# First-order mobility null in a source-feedback pixel

## Problem

A television pixel has an n-channel In-Ga-Zn-O drive transistor. Its source is joined to the anode of an organic light-emitting diode, and a storage capacitor connects gate and source. Before emission the gate is held at a fixed potential for a time $t$ while the transistor charges its own source node. The gate is then released and the diode emits.

(a) By integrating the settling equation, find the emission current, the time at which its first-order sensitivity to mobility vanishes, and the error that remains. [7 marks]

(b) Derive the null and the remaining error again from sensitivity equations, without using the solution found in (a). [7 marks]

(c) Evaluate the null for a model pixel at peak white. [4 marks]

(d) State what each derivation assumes. [4 marks]

## Model and conventions

Let $V_G$, $V_S$ and $V_D$ be the gate, source and drain potentials and $V_T$ the threshold voltage. The overdrive is

$$u=V_G-V_S-V_T .$$

In saturation the transistor carries

$$I=\frac{k}{2}u^2,\qquad k=\mu C_i\frac{W}{L},$$

with mobility $\mu$, gate capacitance per area $C_i$, channel width $W$ and channel length $L$. A relative error $d$ in mobility is therefore the same relative error in $k$, which becomes $k(1+d)$ with $d>-1$.

**Settling.** The diode is off, so the whole transistor current charges the constant capacitance $C$ of the source node. This $C$ is the sum of the storage capacitance and the diode capacitance, because the gate and the cathode are both at fixed potentials. Charge balance gives $C\,dV_S/dt=I$. With $V_G$ and $V_T$ fixed, $du/dt=-dV_S/dt$, hence

$$C\frac{du}{dt}=-\frac{k}{2}u^2,\qquad u(0)=u_0>0. \tag{1}$$

**Emission.** The released gate is coupled to the source alone and has no leakage. The storage capacitor then keeps the gate-source voltage, and so the overdrive, at the value reached at time $t$. The source potential rises until the diode carries the transistor current. The steady emission current is

$$I(t)=\frac{k}{2}u(t)^2. \tag{2}$$

Its initial value, meaning the current for $t=0$, is $I_0=ku_0^2/2$. The first-order sensitivity is

$$S=\frac{\partial\ln I}{\partial\ln k}\quad\text{at fixed }u_0,\ C,\ t .$$

## (a) First derivation: integrate, then vary $k$

**Step 1: overdrive.** Separate the variables in (1) and integrate from $0$ to $t$:

$$-\int_{u_0}^{u}\frac{du'}{u'^2}=\frac{k}{2C}\int_0^t dt'
\quad\Longrightarrow\quad
\frac1u-\frac1{u_0}=\frac{kt}{2C}.$$

With the dimensionless settling time

$$x=\frac{ku_0t}{2C},$$

the overdrive is $u=u_0/(1+x)$. Equation (2) becomes

$$\boxed{I=\frac{k}{2}\,\frac{u_0^2}{\left(1+\dfrac{ku_0t}{2C}\right)^2}} \tag{3}$$

**Step 2: sensitivity.** Take the logarithm of (3):

$$\ln I=\ln k+2\ln u_0-\ln 2-2\ln(1+x).$$

At fixed $u_0$, $C$ and $t$, $x$ is proportional to $k$, so $\partial x/\partial\ln k=x$. Therefore

$$S=1-\frac{2x}{1+x}=\frac{1-x}{1+x}. \tag{4}$$

The term $1$ is the direct gain of a transistor with larger $k$. The term $-2x/(1+x)$ comes from its faster loss of overdrive. They cancel at $x=1$, and (4) has no other zero for $x\ge0$:

$$\boxed{t_*=\frac{2C}{ku_0}} \tag{5}$$

At this time $u=u_0/2$ and

$$I_*=\frac{ku_0^2}{8}=\frac{I_0}{4}.$$

Equations (3) and (4) give the following values.

| $t/t_*$ | $u/u_0$ | $I/I_0$ | $S$ |
|---|---|---|---|
| 0 | 1 | 1 | 1 |
| 1/2 | 2/3 | 4/9 | 1/3 |
| 1 | 1/2 | 1/4 | 0 |
| 2 | 1/3 | 1/9 | −1/3 |

The sensitivity changes sign at the null. For a shorter settling time the transistor with larger $k$ gives more current. For a longer one it gives less, to first order in $d$.

**Step 3: finite error.** Keep $t=t_*$ as set by the nominal $k$, and replace $k$ in (3) by $k(1+d)$. Then $x=1+d$, and

$$\frac{I(d)}{I_*}=\frac{4(1+d)}{(2+d)^2}.$$

Since $(2+d)^2-4(1+d)=d^2$,

$$\boxed{\frac{I(d)-I_*}{I_*}=-\left(\frac{d}{2+d}\right)^2=-\frac{d^2}{4}+O(d^3)} \tag{6}$$

The first form holds for every $d>-1$ within the model. It is negative for either sign of $d\ne0$, so the nominal $k$ gives the largest current at this settling time.

Mobility error $d$ is varied in the figure, which shows the resulting current error, relative to the current for nominal $k$ at the same settling time, with $u_0$, $C$ and $t$ held fixed along each curve. At $d=0$ the curve for $t=t_*$ is level, while those for shorter settling times rise and the one for $t=2t_*$ falls. Away from $d=0$ the curve for $t_*$ bends below zero on both sides, which is the remaining error (6).

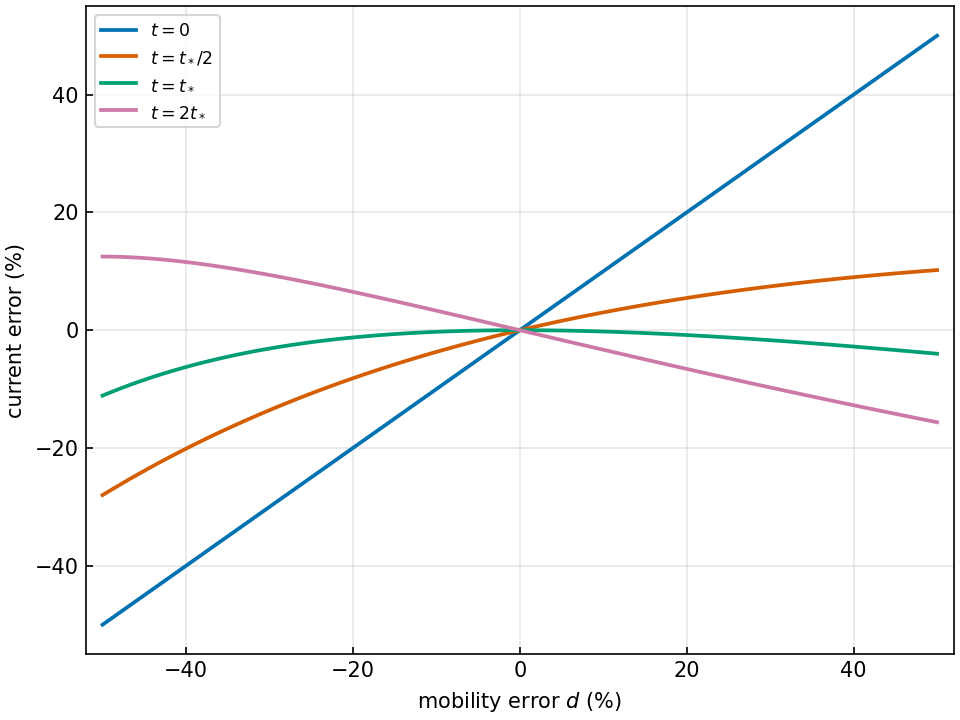

## (b) Second derivation: sensitivity equations

This derivation starts again from (1) and (2). It uses neither the integrated overdrive nor equations (3) to (6).

**Step 1: the quantity to follow.** Define the sensitivity of the overdrive at fixed $u_0$, $C$ and $t$:

$$\sigma=\frac{\partial\ln u}{\partial\ln k}.$$

From (2), $\ln I=\ln k+2\ln u-\ln2$, hence

$$S=1+2\sigma. \tag{7}$$

The null requires $\sigma=-1/2$.

**Step 2: an invariant.** Divide (1) by $Cu$:

$$\frac{d\ln u}{dt}=-\frac{ku}{2C}. \tag{8}$$

The right side of (1) is smooth in $u$ and $k$, so the solution may be differentiated with respect to $k$ and the order of differentiation exchanged. Since $\partial(ku)/\partial\ln k=ku(1+\sigma)$, equation (8) gives

$$\frac{d\sigma}{dt}=-\frac{ku}{2C}(1+\sigma),\qquad \sigma(0)=0.$$

The initial value is zero because $u_0$ does not depend on $k$. The quantities $1+\sigma$ and $u$ decay at the same relative rate, so their ratio is constant:

$$\frac{d}{dt}\left(\frac{1+\sigma}{u}\right)
=-\frac{k}{2C}(1+\sigma)+\frac{k}{2C}(1+\sigma)=0.$$

At $t=0$ this ratio is $1/u_0$. Therefore

$$1+\sigma=\frac{u}{u_0},\qquad
\boxed{S=\frac{2u}{u_0}-1} \tag{9}$$

The sensitivity vanishes when the overdrive has fallen to half its initial value. The square law (2) then gives one quarter of the initial current. No settling time has been needed so far.

The overdrive does reach $u_0/2$. As long as $u\ge u_0/2$, equation (1) makes it fall at a rate of at least $ku_0^2/(8C)$. It falls strictly, so it passes the value $u_0/2$ once.

**Step 3: the time from scaling.** Put $s=kt$ in (1). The equation becomes

$$\frac{du}{ds}=-\frac{u^2}{2C},\qquad u(s=0)=u_0,$$

which contains no separate $k$. Its solution is unique, so $u$ depends on $k$ and $t$ through their product alone. A relative change of $k$ then acts on $u$ like the same relative change of $t$:

$$\sigma=\frac{\partial\ln u}{\partial\ln k}=t\,\frac{\partial\ln u}{\partial t}=-\frac{kut}{2C}, \tag{10}$$

where the last step uses (8). Insert the null values $\sigma=-1/2$ and $u=u_0/2$:

$$\frac12=\frac{k u_0t_*}{4C}
\quad\Longrightarrow\quad
t_*=\frac{2C}{ku_0}.$$

In terms of the transconductance $g_m=\partial I/\partial u=ku$, the same condition reads $g_m(t_*)\,t_*=C$.

**Step 4: the second order.** Equation (9) holds for every $k$ at fixed $t$, so it may be differentiated once more:

$$\frac{\partial S}{\partial\ln k}=\frac{2u}{u_0}\,\sigma
=\frac{2u}{u_0}\left(\frac{u}{u_0}-1\right).$$

At $u=u_0/2$ this equals $-1/2$. Let $\lambda=\ln(1+d)$ be the change of $\ln k$. The first-order term of the Taylor series is zero, and

$$\ln\frac{I(d)}{I_*}=\frac12\left(-\frac12\right)\lambda^2+O(\lambda^3)
=-\frac{\lambda^2}{4}+O(\lambda^3).$$

Because $\lambda=d+O(d^2)$, the relative current error is $-d^2/4+O(d^3)$, in agreement with (6).

**Check between the routes.** Eliminating $\sigma$ from (9) and (10) gives

$$\frac{u}{u_0}-1=-\frac{kut}{2C}
\quad\Longrightarrow\quad
u=\frac{u_0}{1+ku_0t/(2C)}.$$

This is the overdrive that the first derivation found by separation of variables.

## (c) Model pixel at peak white

**Data.** The required peak-white current is 2 µA. The display refreshes 120 times per second and addresses 2160 rows one after another, spread evenly over the frame. The mobility error to be tested is ±10 %.

The transistor and diode parameters are assumed, so the results are those of the model:

- mobility 10 cm²/(V s) and gate capacitance 20 nF/cm², both assumed;
- channel width 20 µm and length 10 µm, both assumed;
- storage capacitance 0.5 pF and diode capacitance 2.5 pF, both assumed;
- assumed supply potential 16 V at the drain, with the cathode at zero potential;
- assumed diode turn-on voltage 5 V, below which the model diode carries no current, and assumed diode voltage 9 V at peak white.

The source starts the settling interval at zero potential.

**Drive.** The transistor parameter is $k=\mu C_iW/L$ = 0.400 µA/V². Peak white is to be emitted at the null, so $I_*=ku_0^2/8$ must equal the required current:

$$u_0=\sqrt{\frac{8I_*}{k}} .$$

This gives $u_0$ = 6.32 V. The settling starts at a transistor current of 8 µA and ends at 2 µA. A pixel without settling would need half this overdrive for the same emission current, since $I_*=(k/2)(u_0/2)^2$.

**Time.** With $C$ = 3 pF, equation (5) gives $t_*$ = 2.37 µs. The row period is 3.86 µs, so the settling interval is shorter than one row period.

**Remaining error.** Equation (6) gives the right-hand column. The middle column is the error of a pixel with $t=0$, whose current is proportional to $k$.

| Error in $k$ (%) | Current error, $t=0$ (%) | Current error, $t=t_*$ (%) |
|---|---|---|
| −10 | −10 | −0.277 |
| +10 | +10 | −0.227 |

The leading term $-d^2/4$ is −0.250 % for both signs. The exact values differ from each other because the denominator in (6) is $(2+d)^2$.

**Operating conditions.** During settling the source rises by $u_0/2$ to 3.16 V, which is below the diode's turn-on voltage. Saturation requires $V_D-V_S\ge u$. While the gate is fixed, the margin

$$V_D-V_S-u=V_D-V_G+V_T$$

is constant. Its value is 9.68 V, so the transistor stays saturated throughout settling. During emission $V_D-V_S$ is 7 V, which exceeds the retained overdrive.

**Other grey levels.** Let the same settling time be used for a smaller initial overdrive $qu_0$, with $0<q<1$. Then $x=q$, and (3) and (4) give

$$\frac{I}{I_*}=\frac{4q^2}{(1+q)^2},\qquad S=\frac{1-q}{1+q}>0 .$$

A settling time fixed at peak white therefore leaves a positive first-order sensitivity at the lower levels. At $q=1/2$ it is $1/3$. A first-order null at each level would need a time proportional to $1/q$.

## (d) What each route assumes

**Premises of both routes.** Both start from (1) and (2). They share these conditions:

1. The transistor is saturated and obeys the square law, with $k$ independent of overdrive and time.
2. The diode carries no current during settling, and $C$ is constant.
3. The gate is fixed during settling. After release, the storage capacitor retains the overdrive.
4. The values of $u_0$, $C$ and $t$ are the same for the nominal and the deviating transistor. For $u_0$ this means that threshold differences have been removed beforehand.

The fourth condition can be made quantitative. Differentiating the logarithm of (3) with respect to all its variables at $x=1$ gives

$$\frac{dI}{I}=0\cdot\frac{dk}{k}+\frac{du_0}{u_0}+\frac{dC}{C}-\frac{dt}{t}.$$

The null thus removes the first-order effect of $k$, while relative errors in the other three quantities pass to the current with unit weight. A threshold that is too high by a given 50 mV lowers $u_0$ by that amount and changes the current of the model pixel by −0.791 % to first order. In magnitude this exceeds both errors in the right-hand column of the table in (c).

**The first route** needs no further premise. It integrates the square law explicitly over the whole range of overdrive passed through. For a transistor with error $d$, this range runs from $u_0$ down to $u_0/(2+d)$. It gives the current at every settling time and the error (6) for finite $d$. It does not need $d$ to be small.

**The second route** needs no further premise either. It uses two properties of (1): the solution is differentiable with respect to $k$, and $k$ multiplies the whole settling rate. The second property lets $k$ and $t$ combine into one variable. Its Taylor expansion gives the error to second order in $d$. It does not need an explicit overdrive as a function of time.

**Replacing the square law.** The second route also shows which results depend on the exponent. Let $I=Ku^\gamma$ with $\gamma>1$, and let $\sigma$ and $S$ now refer to $K$. The settling equation gives

$$\frac{d\ln u}{dt}=-\frac{K}{C}u^{\gamma-1},\qquad
\frac{d\sigma}{dt}=-\frac{K}{C}u^{\gamma-1}\bigl[1+(\gamma-1)\sigma\bigr].$$

The ratio of $1+(\gamma-1)\sigma$ to $u^{\gamma-1}$ is constant, so

$$1+(\gamma-1)\sigma=\left(\frac{u}{u_0}\right)^{\gamma-1}.$$

Now $S=1+\gamma\sigma$, and the null lies at $\sigma=-1/\gamma$. There $(u/u_0)^{\gamma-1}=1/\gamma$. The scaling relation is $\sigma=-Ku^{\gamma-1}t/C$, which yields

$$t_*=\frac{C}{Ku_0^{\gamma-1}}=\frac{Cu_0}{I_0},\qquad
\frac{I_*}{I_0}=\gamma^{-\gamma/(\gamma-1)} .$$

One further derivative gives $\partial S/\partial\ln K=\gamma(u/u_0)^{\gamma-1}\sigma=-1/\gamma$ at the null, so the remaining relative error is $-d^2/(2\gamma)+O(d^3)$.

The form $t_*=Cu_0/I_0$ does not depend on the exponent: it is the time in which the initial current, if held constant, would remove the whole initial overdrive. The quarter of the initial current and the coefficient $-1/4$ belong to the square law. They follow from these expressions with $\gamma=2$ and $K=k/2$.